# Cavity work in a hard-sphere fluid: self-insertion and a fused dimer

## Problem

A model fluid consists of hard spheres of assumed diameter $\sigma_1$ = 0.35 nm at number density $\rho$ = 16 nm⁻³ and temperature $T$ = 300 K. Treat it as a uniform classical fluid in the thermodynamic limit. Write $\beta=1/(k_BT)$, $p$ for the pressure and $y=\pi\rho\sigma_1^3/6$ for the packing fraction. The cavity work $W$ is the reversible work of inserting a hard solute at a fixed position.

**(a)** Derive the scaled-particle expression for $W$ for a sphere of diameter $\sigma_2$, taking $W$ to be a cubic polynomial in $R=\sigma_2/\sigma_1$ for $R\ge0$.

**(b)** Use self-insertion, $R=1$, to determine the pressure. Evaluate $p$, $W$ and the insertion probability.

**(c)** A rigid model dimer consists of two fused spheres of diameter $\sigma_1$ whose centres are an assumed distance $L$ = 0.21 nm apart. Find its cavity work from the Pierotti–Claverie formula.

**(d)** Compare that formula with the dimer's cavity work in the limit $\rho\to0$.

## Solution

### (a) Work for one sphere

The solute excludes solvent centres from a sphere of radius

$$r=\frac{\sigma_1+\sigma_2}{2}=\frac{\sigma_1}{2}(1+R).$$

By Widom's insertion theorem, $\beta W=-\ln P_0$, where $P_0$ is the probability that this region contains no solvent centre.

For $r<\sigma_1/2$ the region holds at most one centre. The probability that it is occupied then equals the mean occupation, $4\pi\rho r^3/3=y(1+R)^3$, so

$$\beta W=-\ln\left[1-y(1+R)^3\right],\qquad -1\le R\le0. \tag{1}$$

For small positive $R$, the correction to $P_0$ counts pairs of centres inside the region. Their separation lies in an interval of width proportional to $R$, and their midpoint lies in a lens of volume of order $R^2$. With a finite pair distribution at contact, the correction is of order $R^3$. Hence $W$ and its first two derivatives are continuous at $R=0$.

With $u=y/(1-y)$, Eq. (1) gives at $R=0$

$$\beta W=-\ln(1-y),\qquad \frac{d(\beta W)}{dR}=3u,\qquad \frac{d^2(\beta W)}{dR^2}=6u+9u^2 .$$

These values fix three coefficients of the cubic. The fourth follows from the macroscopic limit, in which the leading term of $W$ is the pressure–volume work $4\pi r^3p/3$. Its $R^3$ term is $p\pi\sigma_1^3R^3/6=pyR^3/\rho$. Therefore

$$\beta W(R)=-\ln(1-y)+3uR+\left(3u+\frac92u^2\right)R^2+\frac{\beta p\,y}{\rho}R^3. \tag{2}$$

### (b) Self-insertion

At $R=1$ the solute is identical to a solvent particle, so $W(1)$ is the excess chemical potential. With $q=\beta py/\rho=\beta p\pi\sigma_1^3/6$,

$$\beta W(1)=-\ln(1-y)+6u+\frac92u^2+q. \tag{3}$$

The full chemical potential obeys $\beta\mu=\ln(\rho\Lambda^3)+\beta W(1)$, where $\Lambda$ is the thermal wavelength. The Gibbs–Duhem relation at constant temperature, $dp=\rho\,d\mu$, becomes

$$\frac{dq}{dy}=1+y\left[\frac1{1-y}+\frac6{(1-y)^2}+\frac{9y}{(1-y)^3}+\frac{dq}{dy}\right].$$

Collecting terms gives

$$\frac{dq}{dy}=\frac{(1+2y)^2}{(1-y)^4}.$$

Integration from $q=0$ at $y=0$ yields the compressibility factor

$$Z=\frac{\beta p}{\rho}=\frac qy=\frac{1+y+y^2}{(1-y)^3}. \tag{4}$$

The data give $y$ = 0.359, $u$ = 0.561 and $Z$ = 5.66. Since $\rho k_BT$ = 66.3 MPa, the pressure of the model fluid is

$p=Z\rho k_BT$ = **375 MPa**.

With $N_Ak_BT$ = 2.49 kJ/mol, the terms of Eq. (2) at $R=1$ are:

| Term | Contribution to $\beta W$ | Contribution to $N_AW$ (kJ/mol) |
|---|---|---|
| $-\ln(1-y)$ | 0.445 | 1.11 |
| $3u$ | 1.682 | 4.19 |
| $3u+\frac92u^2$ | 3.095 | 7.72 |
| $yZ$ | 2.031 | 5.07 |
| Sum | 7.253 | 18.09 |

The self-insertion work is $W(1)$ = 3.00 × 10⁻²⁰ J per particle, or **18.1 kJ/mol**. The probability that a randomly placed sphere overlaps no solvent particle is $P_0=e^{-\beta W(1)}$ = **7.08 × 10⁻⁴**.

### (c) Fused dimer

Consider a solute built from spheres of radii $a_i$. Claverie's prescription spreads the work of each isolated sphere, Eq. (2), uniformly over its surface $4\pi a_i^2$ and retains the area $A_i$ that lies outside the other spheres. Summing these shares gives the Pierotti–Claverie formula,

$$W_{\mathrm{PC}}=\sum_i\frac{A_i}{4\pi a_i^2}\,W(R_i),\qquad R_i=\frac{2a_i}{\sigma_1}. \tag{5}$$

Here the areas are measured on the solute's own spheres, with no solvent radius added.

For the dimer, $a_i=a=\sigma_1/2$. Put $\ell=L/\sigma_1$, with $0\le\ell\le1$. Each sphere loses a cap of height $a-L/2$ and area $2\pi a(a-L/2)$, so

$$\frac{A_i}{4\pi a^2}=\frac{1+\ell}{2},\qquad W_{\mathrm{PC}}=(1+\ell)\,W(1). \tag{6}$$

With $\ell$ = 0.600, each sphere exposes $A_i$ = 0.308 nm² and has weight 0.800. Thus $\beta W_{\mathrm{PC}}$ = 11.6, and the model dimer has

$N_AW_{\mathrm{PC}}$ = **28.9 kJ/mol**.

### (d) Dilute limit

To first order in density, $P_0=1-\rho V_{\mathrm{ex}}$ and $\beta W=\rho V_{\mathrm{ex}}$, where $V_{\mathrm{ex}}$ is the volume forbidden to solvent centres. For the dimer this region is the union of two spheres of radius $\sigma_1$ a distance $L$ apart. Slicing perpendicular to the axis gives

$$V_{\mathrm{ex}}=2\int_{-L/2}^{\sigma_1}\pi(\sigma_1^2-z^2)\,dz=\frac{4\pi\sigma_1^3}{3}\left(1+\frac{3\ell}{4}-\frac{\ell^3}{16}\right),$$

which equals 0.258 nm³.

To the same order, Eqs. (3) and (4) give $\beta W(1)=8y=4\pi\rho\sigma_1^3/3$, which is $\rho$ times the excluded volume of one sphere. Equation (6) then gives $\beta W_{\mathrm{PC}}=8y(1+\ell)$, and

$$\lim_{\rho\to0}\frac{W_{\mathrm{PC}}}{W}=\frac{1+\ell}{1+3\ell/4-\ell^3/16}.$$

The ratio is 1 for coincident spheres and exceeds 1 for $0<\ell\le1$. For the given dimer, the area weighting overestimates the dilute-limit cavity work by a factor of **1.11**.

How does the error of the area weighting depend on the separation of the centres? The plot compares $W_{\mathrm{PC}}$ with the exact work $W$ in the limit $\rho\to0$, both in units of the single-sphere work $W(1)$, so that they depend on $\ell$ alone. The curves meet for coincident spheres and move steadily apart, their ratio rising through 1.11 for the given dimer to 1.19 for touching spheres at $\ell=1$.

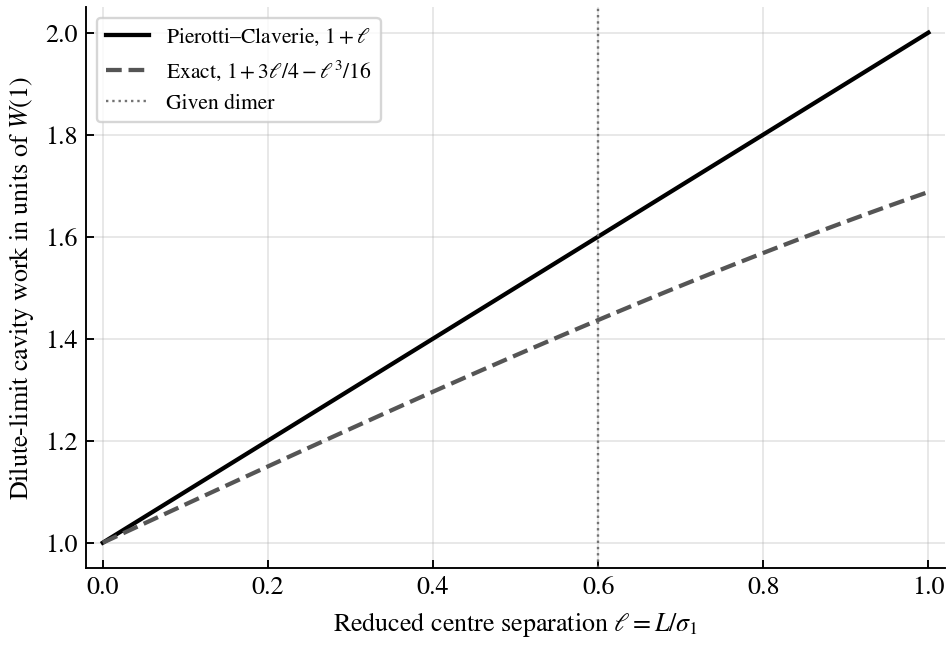

